# Residual weight error after global drift compensation in phase-change memory

## Statement

Each cell of a phase-change memory array stores one weight, proportional to its conductance. The model has three premises.

1. All cells are programmed at time zero. For $t\ge t_0$ each follows $G=G_0(t/t_0)^{-\nu}=G_0e^{-\nu L}$, where $L=\ln(t/t_0)$. The conductance $G_0$ at the reference time $t_0$ defines the intended weight.
2. The drift exponent $\nu$ of a cell is constant in time. Across the cells it is Gaussian, with mean $\mu$ and standard deviation $s$, and independent of $G_0$.
3. Averages $\langle\cdot\rangle$ over the array are taken in the limit of many cells.

Global compensation divides every conductance by the mean decay

$$D=\frac{\langle G\rangle}{\langle G_0\rangle}=\exp\left(-\mu L+\tfrac12s^2L^2\right).\tag{1}$$

It leaves the relative rms weight error

$$\varepsilon=\sqrt{\frac{\langle(G/D-G_0)^2\rangle}{\langle G_0^2\rangle}}=\sqrt{e^{s^2L^2}-1}.\tag{2}$$

This error depends neither on $\mu$ nor on the distribution of the weights. For small $sL$ it is $\varepsilon=sL\,[1+\tfrac14s^2L^2+O(s^4L^4)]$. No other gain common to all cells brings it below

$$\varepsilon_{\min}=\sqrt{1-e^{-s^2L^2}}.\tag{3}$$

## The inverse problem

A model array is read cell by cell at $t_0$ = 10 s and at three later times. Each reading is taken to be the true conductance times a noise factor $e^\eta$. The variable $\eta$ is Gaussian, with variance $r^2$ and mean $-r^2/2$, and is independent of the cell's properties and of all other readings.

Two quantities are recorded at each later time. The first is the sum of all readings divided by their sum at $t_0$, which measures $D$. The second is the scatter $c$: each cell's reading is divided by its own reading at $t_0$, and $c$ is the standard deviation of these ratios divided by their mean. The values below were made for this exercise and rounded as data are.

| Row $k$ | $t_k$ (s) | $L_k$ | $D_k$ | $c_k$ |
|---|---|---|---|---|
| 1 | 100 | 2.303 | 0.892 | 0.035 |
| 2 | 1000 | 4.605 | 0.796 | 0.059 |
| 3 | 100000 | 9.210 | 0.635 | 0.113 |

Each $D_k$ has the standard uncertainty $u_D$ = 0.002, and each $c_k$ has $u_c$ = 0.002. These errors are taken as mutually independent and the times as free of error.

The unknowns are $\mu$, $s$ and $r$. From them follows the weight error of the same array after one year, $t$ = 3.156 × 10⁷ s or $L$ = 14.96, with the premises taken to hold up to that time.

## Solution

With $y_k=\ln(1+c_k^2)$ and $\Delta=L_3^2-L_1^2$, rows 1 and 3 give

$$s^2=\frac{y_3-y_1}{\Delta},\qquad 2r^2=\frac{L_3^2y_1-L_1^2y_3}{\Delta},\qquad \mu=-\frac{\ln D_3}{L_3}+\frac{s^2L_3}{2}.\tag{4}$$

The results for the model array, with standard uncertainties to first order in the data errors, are:

| Quantity | Value | Uncertainty |
|---|---|---|
| Mean exponent $\mu$ | 0.04997 | 0.00034 |
| Spread $s$ | 0.01201 | 0.00024 |
| Read noise $r$ | 0.0152 | 0.0025 |
| Mean decay $D$ after one year | 0.4811 | 0.0025 |
| Weight error $\varepsilon$ after one year (%) | 18.1 | 0.4 |

The last entry is the error of the stored conductances, with the read noise removed. The leading term $sL$ alone gives 18.0 % for it.

Row 2 does not enter (4) and so checks the solution. The inferred parameters predict $D_2$ = 0.7957 and $c_2$ = 0.0594. Both agree with the table to within one standard uncertainty of the data.

## Proof of the error formula

For a Gaussian variable $\xi$ with mean $m$ and variance $\sigma^2$, completing the square in the average gives

$$\langle e^{a\xi}\rangle=\exp\left(am+\tfrac12a^2\sigma^2\right).\tag{5}$$

Independence gives $\langle G\rangle=\langle G_0\rangle\langle e^{-\nu L}\rangle$, and (5) with $a=-L$ yields (1). The compensated conductance is then $G/D=G_0X$, with

$$X=\exp\left[-(\nu-\mu)L-\tfrac12s^2L^2\right].$$

By (5), $\langle X\rangle=1$ and $\langle X^2\rangle=e^{2s^2L^2-s^2L^2}=e^{s^2L^2}$. Using independence again,

$$\langle G_0^2(X-1)^2\rangle=\langle G_0^2\rangle\left(\langle X^2\rangle-2\langle X\rangle+1\right)=\langle G_0^2\rangle\left(e^{s^2L^2}-1\right),$$

which is (2). With $z=s^2L^2$, the series $e^z-1=z(1+z/2+\dots)$ has the square root $\sqrt z\,(1+z/4+\dots)$, which is the small-$sL$ form.

A general common gain $\kappa/D$ leaves the squared error

$$\varepsilon_\kappa^2=\langle(\kappa X-1)^2\rangle=\kappa^2\varepsilon^2+(\kappa-1)^2.\tag{6}$$

This parabola has its minimum at $\kappa=1/(1+\varepsilon^2)$. Its value there is $\varepsilon^2/(1+\varepsilon^2)=1-e^{-z}$, which proves (3).

## Proof of the inversion

Equation (5) gives $\langle e^\eta\rangle=1$, so read noise leaves the summed readings unchanged and their ratio equals $D$.

For a single cell, the ratio of two readings is $\exp(-\nu L+\eta-\eta_0)$, where $\eta_0$ belongs to the reading at $t_0$. The exponent is a sum of three independent Gaussian terms and has the variance $\sigma^2=s^2L^2+2r^2$. By (5), the mean square of the ratio divided by its squared mean is $e^{\sigma^2}$. The same quotient is $1+c^2$ by the definition of $c$, so

$$y=\ln(1+c^2)=s^2L^2+2r^2.\tag{7}$$

Thus $y$ is linear in $L^2$, with slope $s^2$ and intercept $2r^2$. The line through rows 1 and 3 gives the first two formulas of (4). The logarithm of (1) at row 3 gives the third.

## How the data errors carry through

To first order, a function $f$ of independent data $x_j$ has the variance $u(f)^2=\sum_j(\partial f/\partial x_j)^2u(x_j)^2$.

**Spread and read noise.** Differentiating $y_k$ gives $u(y_k)=2c_ku_c/(1+c_k^2)$. Since $s^2$ and $2r^2$ are linear in $y_1$ and $y_3$,

$$u(s^2)=\frac{\sqrt{u(y_1)^2+u(y_3)^2}}{\Delta},\qquad u(s)=\frac{u(s^2)}{2s},$$

$$u(r)=\frac{\sqrt{L_3^4\,u(y_1)^2+L_1^4\,u(y_3)^2}}{4r\Delta}.$$

Here $u(s^2)$ = 5.9 × 10⁻⁶, and row 3 supplies 91 % of the variance of $s^2$.

**Mean exponent.** The errors of $D_3$ and $s^2$ come from different data, so

$$u(\mu)^2=\left(\frac{u_D}{D_3L_3}\right)^2+\left(\frac{L_3\,u(s^2)}{2}\right)^2.$$

**Mean decay after one year.** The estimates of $\mu$ and $s^2$ are correlated through (4). Eliminating $\mu$ from (1) gives $\ln D=(L/L_3)\ln D_3+\tfrac12s^2L(L-L_3)$, whose two terms have independent errors. Hence

$$\left(\frac{u(D)}{D}\right)^2=\left(\frac{L\,u_D}{L_3D_3}\right)^2+\left(\frac{L(L-L_3)\,u(s^2)}{2}\right)^2.$$

**Weight error after one year.** Differentiating $\varepsilon^2=e^z-1$ gives $\varepsilon\,d\varepsilon=ze^z\,ds/s$, so

$$\frac{u(\varepsilon)}{\varepsilon}=\frac{z}{1-e^{-z}}\,\frac{u(s)}{s}.\tag{8}$$

At one year the factor $z/(1-e^{-z})$ is 1.016. A relative uncertainty of 2.04 % in $s$ therefore becomes 2.07 % in $\varepsilon$.

## Consequences

**The mean decays of rows 1 and 3 do not resolve the spread.** By (1), $b_k=-\ln D_k/L_k$ equals $\mu-s^2L_k/2$. This offers a second estimate,

$$s_D^2=\frac{2(b_1-b_3)}{L_3-L_1},\qquad u(s_D^2)=\frac{2u_D}{L_3-L_1}\sqrt{\frac1{(D_1L_1)^2}+\frac1{(D_3L_3)^2}}.$$

Its value is 9.5 × 10⁻⁵ and its uncertainty 3.0 × 10⁻⁴, so it is compatible with zero. The scatter data determine $s^2$ with an uncertainty smaller by a factor of 51.

**The spread sets a floor for any common gain.** An uncompensated array corresponds to $\kappa=D$ in (6) and has an error of 52.6 % after one year. Division by the mean decay lowers this to 18.1 %. The best common gain reaches 17.8 %.

**A tolerance fixes a holding time.** Solving (2) for the time at which $\varepsilon$ reaches a tolerance $\varepsilon_*$ gives

$$t_*=t_0e^{L_*},\qquad L_*=\frac{\sqrt{\ln(1+\varepsilon_*^2)}}{s},\qquad u(\ln t_*)=L_*\frac{u(s)}{s}.$$

For $\varepsilon_*$ = 10 % the model array reaches the tolerance at $t_*$ = 4.1 × 10⁴ s, with $u(\ln t_*)$ = 0.17. The relative uncertainty of $s$ is multiplied here by $L_*$ = 8.31, so the same data fix the holding time less precisely than the weight error after one year.

The time $t$ runs up to one year on a logarithmic axis in the plot of the weight error, with $\mu$ = 0.04997 and $s$ = 0.01201 held at their inferred values. After division by the mean decay the error grows almost linearly in $L$ and reaches the tolerance of 10 % at $t_*$, much later than in the uncompensated array. The curve for the best common gain lies barely below it, so no other common gain extends the holding time by much.

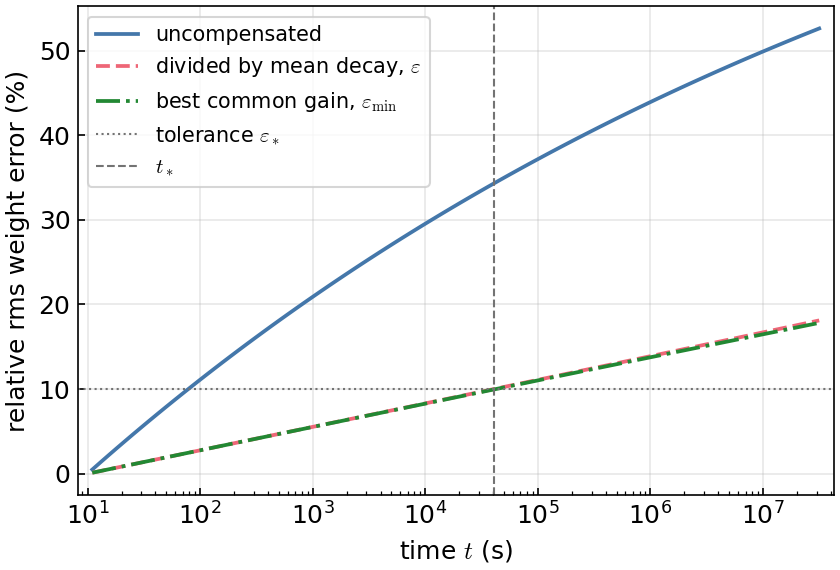

